Solution key: crosstalk bound for a victim wire whose driver is not a linear resistor

Problem

A victim wire is an RC tree with nodes 0, 1, …, n. Node 0 is the output of a driver that holds the wire low. Node j has total capacitance C_j > 0, of which Cc_j couples to an aggressor with prescribed voltage A_j(t); the rest goes to ground. The victim starts at rest, V_j(0) = 0, and each aggressor obeys 0 ≤ dA_j/dt ≤ S. Currents into the driver are positive.

If the driver is a resistor R_D to ground, the noise obeys

V_k(t) ≤ B_k = S Σ_j R_kj Cc_j, with R_kj = R_D + ρ_kj.

Here ρ_kj is the wire resistance shared by the paths from node 0 to nodes k and j, so R_kj is the resistance shared by the paths from ground through the driver.

(a) Prove the bound and find where the linearity of the driver enters. [8 marks]
(b) Replace the resistor by a square-law transistor and derive the first correction. [7 marks]
(c) Evaluate the correction for a uniform line coupled along its full length. [5 marks]

Solution to (a)

Let f(V_0) be the driver current, with f(0) = 0 and f continuous, nondecreasing and of bounded slope. Current balance at node j reads

C_j dV_j/dt = Cc_j dA_j/dt − Σ_i (V_j − V_i)/r_ij − δ_j0 f(V_0),

where i runs over the tree neighbours of j and r_ij is the resistance between them. [2 marks]

The right side for node j does not decrease when the voltage of another node rises. Kamke's comparison theorem therefore applies: if two such systems differ in that one has the larger or equal injected currents and initial voltages, its voltages stay larger or equal. Comparison with zero injection gives V_j ≥ 0. [2 marks]

Now inject the largest permitted current, S Cc_j, at every node and look for a constant solution V*. Adding all node equations cancels the wire currents and leaves

f(V*_0) = I, with I = S Σ_j Cc_j.

The current S Cc_j flows from node j to node 0. Along the path from node 0 to node k it produces a voltage drop on the shared part alone, which is ρ_kj S Cc_j. Summing over j,

V*_k = V*_0 + S Σ_j ρ_kj Cc_j.

Since V*_k ≥ 0 = V_k(0), comparison gives V_k(t) ≤ V*_k at all later times. [2 marks]

Linearity has not been used so far. It enters in the step from current to voltage at the driver: f(v) = v/R_D gives V*_0 = R_D I, and then V*_k = B_k. [2 marks]

Solution to (b)

Take a transistor with grounded source, fixed gate voltage and overdrive V_m (gate voltage minus threshold). In the square-law model, with R_D its resistance at small voltage,

f(v) = (v − v²/(2V_m))/R_D for 0 ≤ v ≤ V_m,
f(v) = V_m/(2R_D) for v > V_m.

Negative voltages do not occur, by part (a); setting f(v) = v/R_D there completes the definition. This f meets the conditions of part (a), so the comparison argument carries over unchanged. [1 mark]

Write u = R_D I for the driver voltage of the linear model. If u < V_m/2, the condition f(V*_0) = I becomes

V*_0 − V*_0²/(2V_m) = u,

and its root below V_m is

V*_0 = V_m [1 − √(1 − 2u/V_m)]. [2 marks]

Expanding in u/V_m,

V*_0 = u + u²/(2V_m) + u³/(2V_m²) + …

The wire term is unchanged, so the corrected bound is

V_k(t) ≤ B_k + Δ, with Δ = u²/(2V_m) + u³/(2V_m²) + … [2 marks]

The first correction is u²/(2V_m) = (R_D S Σ_j Cc_j)²/(2V_m). It is the same at every node and grows as S², whereas B_k grows as S. The quadratic equation also gives Δ = V*_0²/(2V_m) without expansion. Because V*_0 > u for I > 0, the first correction underestimates Δ. [1 mark]

The corrected bound cannot be lowered. Under an endless ramp of slope S on all aggressors, the comparison theorem makes every V_k nondecreasing in time: the solution started at rest lies below its own later values. It is also bounded by V*_k, so it converges to a steady state. There f(V_0) = I with V_0 ≤ V*_0 < V_m, a range in which f increases strictly; hence V_0 tends to V*_0 and V_k to V*_k. The ramp approaches the bound as t → ∞, and so it eventually exceeds the linear value B_k. [1 mark]

If u > V_m/2, no steady state exists. Under the endless ramp, Σ_j C_j dV_j/dt ≥ I − V_m/(2R_D) > 0, so the noise grows without limit within this model.

Solution to (c)

The model metal line has length ℓ = 200 µm, and the aggressor slope limit is S = 8 V/ns. The assumed model parameters are:

wire resistance per length r = 5 Ω/µm
coupling capacitance per length c = 0.1 fF/µm
driver resistance R_D = 500 Ω
overdrive V_m = 0.5 V

Divide the line into N equal sections, with coupling capacitance cℓ/N at the end of each. For the far end, ρ_Nj = jrℓ/N, and

Σ_j ρ_Nj Cc_j = rcℓ²(N + 1)/(2N) → rcℓ²/2 as N → ∞.

Therefore the linear bound at the far end is

B = S (R_D cℓ + rcℓ²/2). [1 mark]

The numbers follow in order.

Collected current: I = Scℓ = 0.160 mA.
Driver part: u = R_D I = 80 mV.
Wire part: Srcℓ²/2 = 80 mV.
Linear bound at the far end: B = 160 mV. [1 mark]

The condition u < V_m/2 is met, since V_m/2 = 250 mV. The first correction is

u²/(2V_m) = 6.40 mV,

which is 4 % of the far-end bound. At the driver end the wire part vanishes, and the same voltage is 8 % of the linear bound u. [1 mark]

The unexpanded root gives V*_0 = 87.7 mV, hence Δ = 7.69 mV. The first correction supplies 83.2 % of this shift. The corrected far-end bound is

B + Δ = 168 mV. [1 mark]

The slope at which the driver can no longer carry the collected current follows from u = V_m/2:

S_c = V_m/(2R_D cℓ) = 25 V/ns.

The stated slope lies below S_c, so the corrected bound is finite. [1 mark]

The three bounds at the driver end nearly coincide at small slopes and separate as S rises, with the full bound V*_0 climbing ever more steeply away from the first correction. They are plotted against S up to just below S_c, with R_D = 500 Ω, V_m = 0.5 V and total coupling capacitance cℓ = 20 fF held fixed.

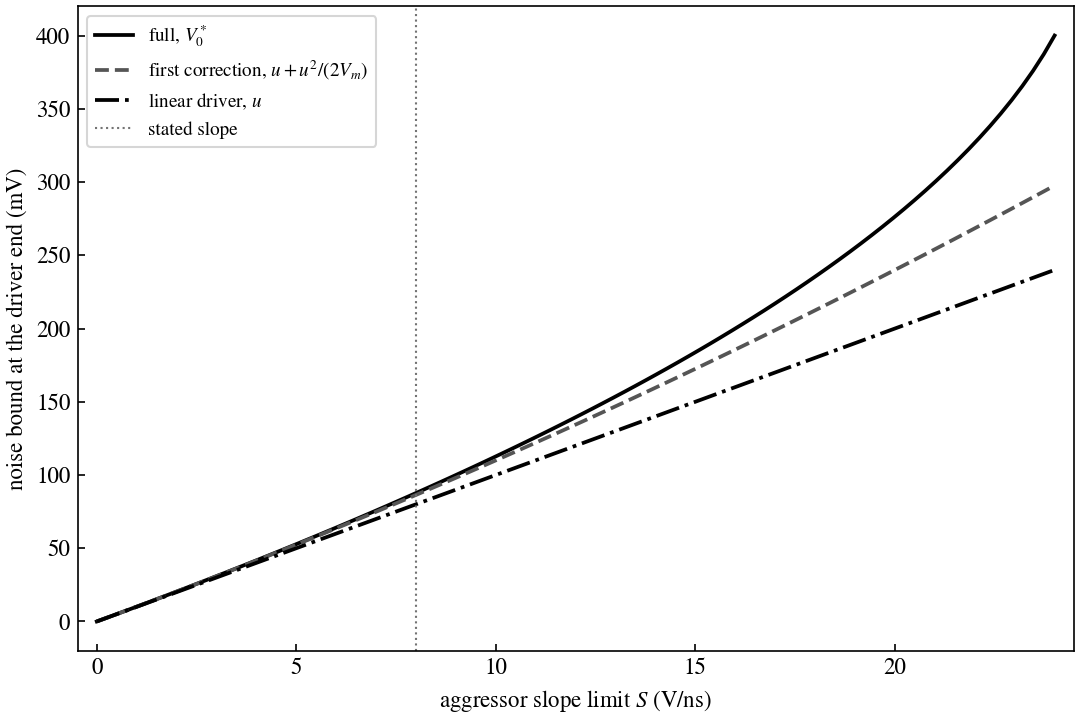

Final answer: for this model line and driver, dropping driver linearity raises the noise bound by 6.40 mV in first order and by 7.69 mV in full, at every point of the line.